\section*{$k$-body operators, falling factorials and Stirling numbers}

\subsection*{1. Premises and conventions}

Consider identical particles with orthonormal one-particle states $|p\rangle$, $p=1,\dots,M$. We take $M$ finite and work with states of finite particle number, so every sum over states or particles is finite. Put $\zeta=+1$ for bosons and $\zeta=-1$ for fermions. The creation and annihilation operators and the normalised vacuum $|0\rangle$ obey
\begin{equation}\label{eq:algebra}
a_p a_q^\dagger-\zeta\,a_q^\dagger a_p=\delta_{pq},\qquad
a_p a_q=\zeta\,a_q a_p,\qquad a_p|0\rangle=0 .
\end{equation}
The number operator is $\hat N=\sum_p a_p^\dagger a_p$, and its eigenspace with eigenvalue $N$ is the $N$-particle sector.

In first quantisation an $N$-particle state is an amplitude $\psi(r_1,\dots,r_N)$, with each $r_i$ running from $1$ to $M$, that is multiplied by $\zeta$ when two arguments are exchanged. We identify it with the vector
\begin{equation}\label{eq:state}
|\Psi\rangle=\frac{1}{\sqrt{N!}}\sum_{r_1,\dots,r_N}\psi(r_1,\dots,r_N)\,
a_{r_1}^\dagger\cdots a_{r_N}^\dagger|0\rangle .
\end{equation}

A $k$-body kernel $w$, with $k\ge1$, is an operator on the tensor product of $k$ one-particle spaces. We require it to be symmetric, meaning that it commutes with every permutation of the $k$ factors. Its matrix elements
\begin{equation}
w_{\mathbf p\mathbf q}=\langle p_1\dots p_k|w|q_1\dots q_k\rangle
\end{equation}
are taken between plain product states, neither symmetrised nor antisymmetrised. For a set $K$ of $k$ particle labels, $w_K$ acts as $w$ on those particles and as the identity on the others. By symmetry, the order of the labels in $K$ does not matter. The $k$-body operator $W$ is defined in each sector by counting every such set once:
\begin{equation}\label{eq:def}
W=\sum_{K\subseteq\{1,\dots,N\},\;|K|=k}w_K .
\end{equation}
For $N<k$ the sum is empty and equals zero.

Finally, the falling factorial and the binomial of a number or an operator $x$ are
\begin{equation}\label{eq:falling}
x^{\underline{k}}=x(x-1)\cdots(x-k+1),\qquad x^{\underline{0}}=1,\qquad
\binom{x}{k}=\frac{x^{\underline{k}}}{k!}.
\end{equation}
For $x=0,1,\dots,k-1$ the product contains a vanishing factor.

\subsection*{2. Removing particles}

\begin{quote}
\textbf{Predict.} The vector $a_q|\Psi\rangle$ has $N-1$ particles. What is its amplitude, including the factor that depends on $N$?
\end{quote}

Move $a_q$ to the right with \eqref{eq:algebra} until it meets the vacuum. Each creation operator that it passes supplies a factor $\zeta$, so
\begin{equation}
a_q\,a_{r_1}^\dagger\cdots a_{r_N}^\dagger|0\rangle
=\sum_{i=1}^{N}\zeta^{\,i-1}\delta_{qr_i}\,
a_{r_1}^\dagger\cdots a_{r_{i-1}}^\dagger a_{r_{i+1}}^\dagger\cdots a_{r_N}^\dagger|0\rangle .
\end{equation}
Insert this into \eqref{eq:state}. In term $i$, move the argument $r_i=q$ of $\psi$ to the first slot. This takes $i-1$ exchanges and gives a second factor $\zeta^{\,i-1}$, which cancels the first. After the summation indices are renamed, the $N$ terms are equal. Since $N/\sqrt{N!}=\sqrt N/\sqrt{(N-1)!}$, comparison with \eqref{eq:state} gives
\begin{equation}\label{eq:one}
a_q|\Psi\rangle\quad\longleftrightarrow\quad\sqrt N\,\psi(q,r_2,\dots,r_N),
\end{equation}
where the arrow pairs a vector with its amplitude. An annihilation operator therefore fixes the first free argument.

\begin{quote}
\textbf{Predict.} In which order can $k$ annihilation operators stand to produce $\psi(q_1,\dots,q_k,\dots)$ without a sign?
\end{quote}

Letting $a_{q_1}$ act first, then $a_{q_2}$, and so on, gives no sign for either statistics. Define
\begin{equation}
A_{\mathbf q}=a_{q_k}\cdots a_{q_1},\qquad
A_{\mathbf p}^\dagger=a_{p_1}^\dagger\cdots a_{p_k}^\dagger .
\end{equation}
Applying \eqref{eq:one} $k$ times, with one particle fewer at each step, gives for $N\ge k$
\begin{equation}\label{eq:many}
A_{\mathbf q}|\Psi\rangle\quad\longleftrightarrow\quad
\sqrt{N^{\underline{k}}}\;\psi(\mathbf q,\mathbf r),
\end{equation}
where $\mathbf r$ collects the remaining $N-k$ arguments. For $N<k$, the first $N$ operators leave a multiple of the vacuum and the next one gives zero.

The case $k=N$ reads $A_{\mathbf q}|\Psi\rangle=\sqrt{N!}\,\psi(\mathbf q)|0\rangle$. For a second state $|\Phi\rangle$ with amplitude $\phi$, the adjoint of \eqref{eq:state} then gives $\langle\Phi|\Psi\rangle=\sum_{\mathbf q}\phi^*(\mathbf q)\psi(\mathbf q)$. Scalar products can thus be computed from amplitudes.

\subsection*{3. The operator in second quantisation}

\begin{quote}
\textbf{Predict.} The sum $\sum_{\mathbf p,\mathbf q}w_{\mathbf p\mathbf q}A_{\mathbf p}^\dagger A_{\mathbf q}$ runs over all ordered lists of indices. By what number must it be divided to equal $W$?
\end{quote}

The sum conserves particle number, so take $|\Phi\rangle$ and $|\Psi\rangle$ in the same sector, with $N\ge k$. The scalar product of $A_{\mathbf p}|\Phi\rangle$ and $A_{\mathbf q}|\Psi\rangle$ follows from \eqref{eq:many}, and hence
\begin{equation}\label{eq:overlap}
\begin{aligned}
\sum_{\mathbf p,\mathbf q}w_{\mathbf p\mathbf q}\langle\Phi|A_{\mathbf p}^\dagger A_{\mathbf q}|\Psi\rangle
&=N^{\underline{k}}\sum_{\mathbf r}\sum_{\mathbf p,\mathbf q}
\phi^*(\mathbf p,\mathbf r)\,w_{\mathbf p\mathbf q}\,\psi(\mathbf q,\mathbf r)\\
&=N^{\underline{k}}\,\langle\phi|w_{\{1,\dots,k\}}|\psi\rangle .
\end{aligned}
\end{equation}

Now evaluate the definition \eqref{eq:def}. A permutation of the particle labels carries any set $K$ into $\{1,\dots,k\}$. It multiplies $\phi$ and $\psi$ by the same sign, and the two signs cancel. All $\binom Nk$ sets therefore contribute equally:
\begin{equation}\label{eq:count}
\langle\phi|W|\psi\rangle=\binom Nk\langle\phi|w_{\{1,\dots,k\}}|\psi\rangle .
\end{equation}
Expression \eqref{eq:overlap} is $k!$ times \eqref{eq:count}. For $N<k$ both operators vanish. Thus, in every sector and for both statistics,
\begin{equation}\label{eq:main}
W=\frac1{k!}\sum_{\mathbf p,\mathbf q}
\langle p_1\dots p_k|w|q_1\dots q_k\rangle\,
a_{p_1}^\dagger\cdots a_{p_k}^\dagger\,a_{q_k}\cdots a_{q_1}.
\end{equation}
In particular, $W$ annihilates every state with fewer than $k$ particles. Writing the annihilation operators in the opposite order would take $k(k-1)/2$ exchanges and multiply the expression by $\zeta^{k(k-1)/2}$.

\subsection*{4. The identity kernel and normal ordering}

\begin{quote}
\textbf{Predict.} What does $W$ measure when $w$ is the identity? Answer from \eqref{eq:def} before using \eqref{eq:main}.
\end{quote}

Each set $K$ contributes $1$, so $W$ counts the sets of $k$ particles. In \eqref{eq:main} the matrix element becomes $\delta_{p_1q_1}\cdots\delta_{p_kq_k}$. Equating the two forms gives
\begin{equation}\label{eq:binom}
\frac1{k!}\sum_{\mathbf p}A_{\mathbf p}^\dagger A_{\mathbf p}=\binom{\hat N}{k}.
\end{equation}

Normal ordering, written with colons, moves all creation operators in a string to the left of all annihilation operators, with a factor $\zeta$ for each exchange and without the Kronecker terms of \eqref{eq:algebra}. It acts term by term on the strings as written. For a power of $\hat N$ this means
\begin{equation}
{:}\hat N^k{:}=\sum_{\mathbf p}{:}\,a_{p_1}^\dagger a_{p_1}\,a_{p_2}^\dagger a_{p_2}\cdots a_{p_k}^\dagger a_{p_k}\,{:}\;.
\end{equation}

\begin{quote}
\textbf{Predict.} Does a fermionic sign appear when this string is rearranged into $A_{\mathbf p}^\dagger A_{\mathbf p}$?
\end{quote}

Move $a_{p_1}$ to the right end, past $k-1$ pairs of operators. Then move $a_{p_2}$ past the $k-2$ pairs still to its right, stopping just before $a_{p_1}$, and continue in this way. Every move takes an even number of exchanges, so no sign appears. With \eqref{eq:binom},
\begin{equation}\label{eq:normal}
{:}\hat N^k{:}=\sum_{\mathbf p}A_{\mathbf p}^\dagger A_{\mathbf p}
=\hat N(\hat N-1)\cdots(\hat N-k+1).
\end{equation}
The normally ordered power counts ordered lists of $k$ distinct particles. For $k=0$ we set ${:}\hat N^0{:}=1$.

\subsection*{5. Ordinary powers and Stirling numbers}

\begin{quote}
\textbf{Predict.} Equation \eqref{eq:normal} gives $\hat N^2={:}\hat N^2{:}+\hat N$. Which coefficients appear in the corresponding expansion of $\hat N^3$?
\end{quote}

By \eqref{eq:falling}, $(x-j)\,x^{\underline{j}}=x^{\underline{j+1}}$. With \eqref{eq:normal} this becomes
\begin{equation}\label{eq:step}
\hat N\,\bigl({:}\hat N^j{:}\bigr)={:}\hat N^{j+1}{:}+j\,{:}\hat N^j{:}\;.
\end{equation}
We now prove by induction that
\begin{equation}\label{eq:stirling}
\hat N^k=\sum_{j=0}^{k}S(k,j)\,{:}\hat N^j{:}
\end{equation}
with numerical coefficients $S(k,j)$, taken to be zero for $j<0$ and $j>k$. For $k=0$ it holds with $S(0,0)=1$. If it holds for $k$, multiply by $\hat N$, use \eqref{eq:step} and collect the coefficient of ${:}\hat N^j{:}$. It then holds for $k+1$, with
\begin{equation}\label{eq:rec}
S(k+1,j)=j\,S(k,j)+S(k,j-1).
\end{equation}

The number of partitions of $k$ labelled objects into $j$ non-empty blocks has the same starting values and the same recurrence: an added object either joins one of $j$ existing blocks or forms its own block beside $j-1$ others. Hence the $S(k,j)$ are these partition counts, the Stirling numbers of the second kind. The recurrence gives
\begin{equation}\label{eq:low}
\begin{aligned}
\hat N^3&={:}\hat N^3{:}+3\,{:}\hat N^2{:}+\hat N,\\
\hat N^4&={:}\hat N^4{:}+6\,{:}\hat N^3{:}+7\,{:}\hat N^2{:}+\hat N .
\end{aligned}
\end{equation}

\begin{quote}
\textbf{Predict.} Given the values of a polynomial $f(N)=\sum_j c_j\binom Nj$ at $N=0,1,2,\dots$, how can you isolate its $j$-body coefficient $c_j$?
\end{quote}

Use the difference $\Delta f(N)=f(N+1)-f(N)$. Pascal's rule gives $\Delta\binom Nj=\binom N{j-1}$ for $j\ge1$, and $\Delta$ removes a constant. At $N=0$ every binomial vanishes except $\binom00=1$. Taking $j$ differences, and expanding $\Delta^j$ by the binomial theorem as a power of the unit shift minus the identity, gives
\begin{equation}\label{eq:diff}
c_j=\Delta^jf(0)=\sum_{i=0}^{j}(-1)^{j-i}\binom ji f(i).
\end{equation}
The coefficients are therefore unique. For $f(N)=N^k$ they are $c_j=j!\,S(k,j)$.

\subsection*{6. Embedding a $j$-body operator}

Let $V$ be a $j$-body operator with symmetric kernel $v$, and let $k>j\ge1$. Define
\begin{equation}
\tilde v=\sum_{J\subseteq\{1,\dots,k\},\;|J|=j}v_J .
\end{equation}
A permutation of the $k$ labels rearranges the terms of this sum, so $\tilde v$ is a symmetric $k$-body kernel. Call its $k$-body operator $\tilde V$.

\begin{quote}
\textbf{Predict.} In a sector with $N\ge k$, how many times does $\tilde V$ contain each term $v_J$ of $V$?
\end{quote}

The term appears once for each $k$-element set $K$ that contains $J$. Such a set is fixed by choosing its other $k-j$ members from the $N-j$ particles outside $J$. Exchanging the order of summation gives
\begin{equation}\label{eq:over}
\tilde V=\sum_{|K|=k}\;\sum_{J\subseteq K,\;|J|=j}v_J=\binom{N-j}{k-j}\,V .
\end{equation}
In a fixed sector with $N\ge k$, the operator $V$ therefore equals the $k$-body operator with kernel
\begin{equation}\label{eq:embed}
w^{(N)}=\frac{\tilde v}{\binom{N-j}{k-j}}.
\end{equation}
For example, a one-body kernel $v$ becomes the two-body kernel $(v\otimes1+1\otimes v)/(N-1)$.

Both conditions on $N$ matter. For $j\le N<k$ every $k$-body operator vanishes, so none can represent a non-zero $V$. A kernel built for $N_0\ge k$ and used in another sector $N\ge j$ gives, by \eqref{eq:over}, $V$ multiplied by $\binom{N-j}{k-j}\big/\binom{N_0-j}{k-j}$.

\subsection*{7. Illustration: a three-body on-site term for $^{133}$Cs}

Take bosonic $^{133}$Cs atoms in one internal state, with the mass given as $m=133$ amu, in the cubic optical lattice
\begin{equation}
V_{\rm lat}(\mathbf x)=sE_R\sum_{i=1}^{3}\sin^2\kappa x_i,\qquad
\kappa=\frac{2\pi}{\lambda},\qquad E_R=\frac{\hbar^2\kappa^2}{2m}.
\end{equation}
Let $\lambda=1064$ nm and $s=25$. Our model is one isolated site holding up to five atoms, with the potential replaced by its quadratic expansion and the one-particle space restricted to the ground orbital $\chi$. Thus $M=1$ and $\hat N=a^\dagger a$. Matching $m\omega^2/2=sE_R\kappa^2$ gives
\begin{equation}
\chi(\mathbf x)=\frac{e^{-|\mathbf x|^2/2\ell^2}}{(\pi\ell^2)^{3/4}},\qquad
\ell=\sqrt{\frac{\hbar}{m\omega}}=\frac{1}{\kappa s^{1/4}},
\end{equation}
with $\omega/2\pi=13.3$ kHz and $\ell=75.7$ nm.

As interactions we assume the contact kernels $g_2\,\delta(\mathbf x_1-\mathbf x_2)$ and $g_3\,\delta(\mathbf x_1-\mathbf x_2)\,\delta(\mathbf x_1-\mathbf x_3)$. Each is symmetric because it sets all its positions equal. We write $g_2=4\pi\hbar^2a_s/m$ and $g_3=-\hbar^2b^4/m$, with assumed lengths $a_s=5$ nm and $b=70$ nm. The interaction energies below are therefore those of the model.

Each kernel has a single matrix element, given by a Gaussian integral:
\begin{equation}
U_k=g_k\int\chi^{2k}\,d^3x=\frac{g_k}{k^{3/2}\,(\pi\ell^2)^{3(k-1)/2}},\qquad k=2,3 .
\end{equation}
With $h=2\pi\hbar$, the values are $U_2/h=698.0$ Hz and $U_3/h=-60.0$ Hz.

\begin{quote}
\textbf{Predict.} What is the interaction energy of $N$ atoms, and at which $N$ does $U_3$ first contribute?
\end{quote}

Equations \eqref{eq:main} and \eqref{eq:normal} give the interaction Hamiltonian and its eigenvalues:
\begin{equation}\label{eq:site}
H=\frac{U_2}{2}\,a^{\dagger2}a^2+\frac{U_3}{6}\,a^{\dagger3}a^3,\qquad
E(N)=U_2\binom N2+U_3\binom N3 .
\end{equation}
The three-body term first contributes at $N=3$. Since $E(0)=E(1)=0$, equation \eqref{eq:diff} recovers its coefficient as $U_3=E(3)-3E(2)$.

\begin{quote}
\textbf{Predict.} What changes if $a^{\dagger3}a^3$ is replaced by $\hat N^3$? And which purely three-body coupling reproduces $E(4)$?
\end{quote}

By \eqref{eq:low}, $N^3/6=\binom N3+\binom N2+N/6$. The replacement therefore gives
\begin{equation}\label{eq:cube}
E_{\rm cube}(N)=U_2\binom N2+\frac{U_3}{6}N^3=E(N)+U_3\binom N2+\frac{U_3}{6}N .
\end{equation}
It shifts the pair coupling by $U_3$ and adds an energy $U_3/6$ for each atom.

For the embedding, set $j=2$ and $k=3$. A triple contains three pairs, so $\tilde v=3U_2$, and at $N=4$ the divisor in \eqref{eq:embed} is $\binom21=2$. Hence
\begin{equation}
E_{\rm emb}(N)=U_3'\binom N3,\qquad U_3'=U_3+\frac32U_2,
\end{equation}
with $U_3'/h=987.0$ Hz. The three energies are:

\begin{center}
\begin{tabular}{cccrrr}
\hline
$N$ & pairs & triples & $E/h$ (Hz) & $E_{\rm cube}/h$ (Hz) & $E_{\rm emb}/h$ (Hz)\\
\hline
1 & 0 & 0 & 0 & $-10.0$ & 0\\
2 & 1 & 0 & $698.0$ & $618.0$ & 0\\
3 & 3 & 1 & $2034.1$ & $1823.9$ & $987.0$\\
4 & 6 & 4 & $3948.1$ & $3547.8$ & $3948.1$\\
5 & 10 & 10 & $6380.0$ & $5729.6$ & $9870.1$\\
\hline
\end{tabular}
\end{center}

The ordinary cube assigns an interaction energy to a lone atom, whereas both normally ordered forms give zero there. For the embedded form, the identity $3\binom N3=(N-2)\binom N2$ gives
\begin{equation}
E_{\rm emb}(N)-E(N)=\frac{N-4}{2}\,U_2\binom N2 .
\end{equation}
It thus reproduces the four-atom energy, lies below $E$ for two and three atoms, and lies above it for five. For two atoms it misses the whole pair energy, $E(2)/h=698.0$ Hz, because a three-body operator annihilates every two-particle state.

Embedding the pair term at $N=4$ and replacing $a^{\dagger3}a^3$ by $\hat N^3$ both change the energy, and the figure shows the two deviations from $E(N)$ for $U_2/h=698.0$ Hz and $U_3/h=-60.0$ Hz, drawn as continuous polynomials although only integer $N$ is physical. The deviation of the embedded form changes sign at $N=4$, the sector for which it was built, and reaches $3490$ Hz at $N=5$. That of the ordinary cube has the sign of $U_3$ throughout and grows steadily in magnitude, reaching $-650$ Hz at $N=5$.

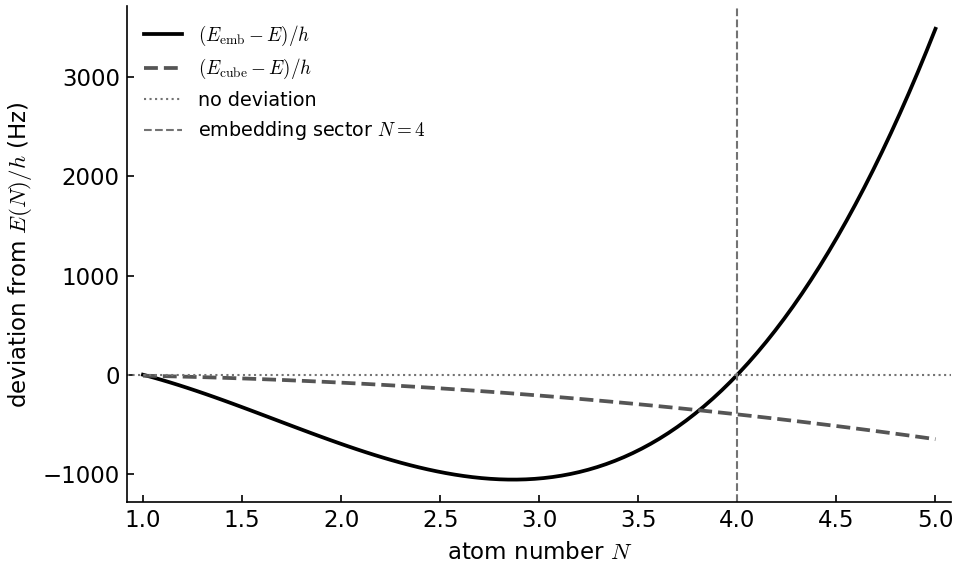

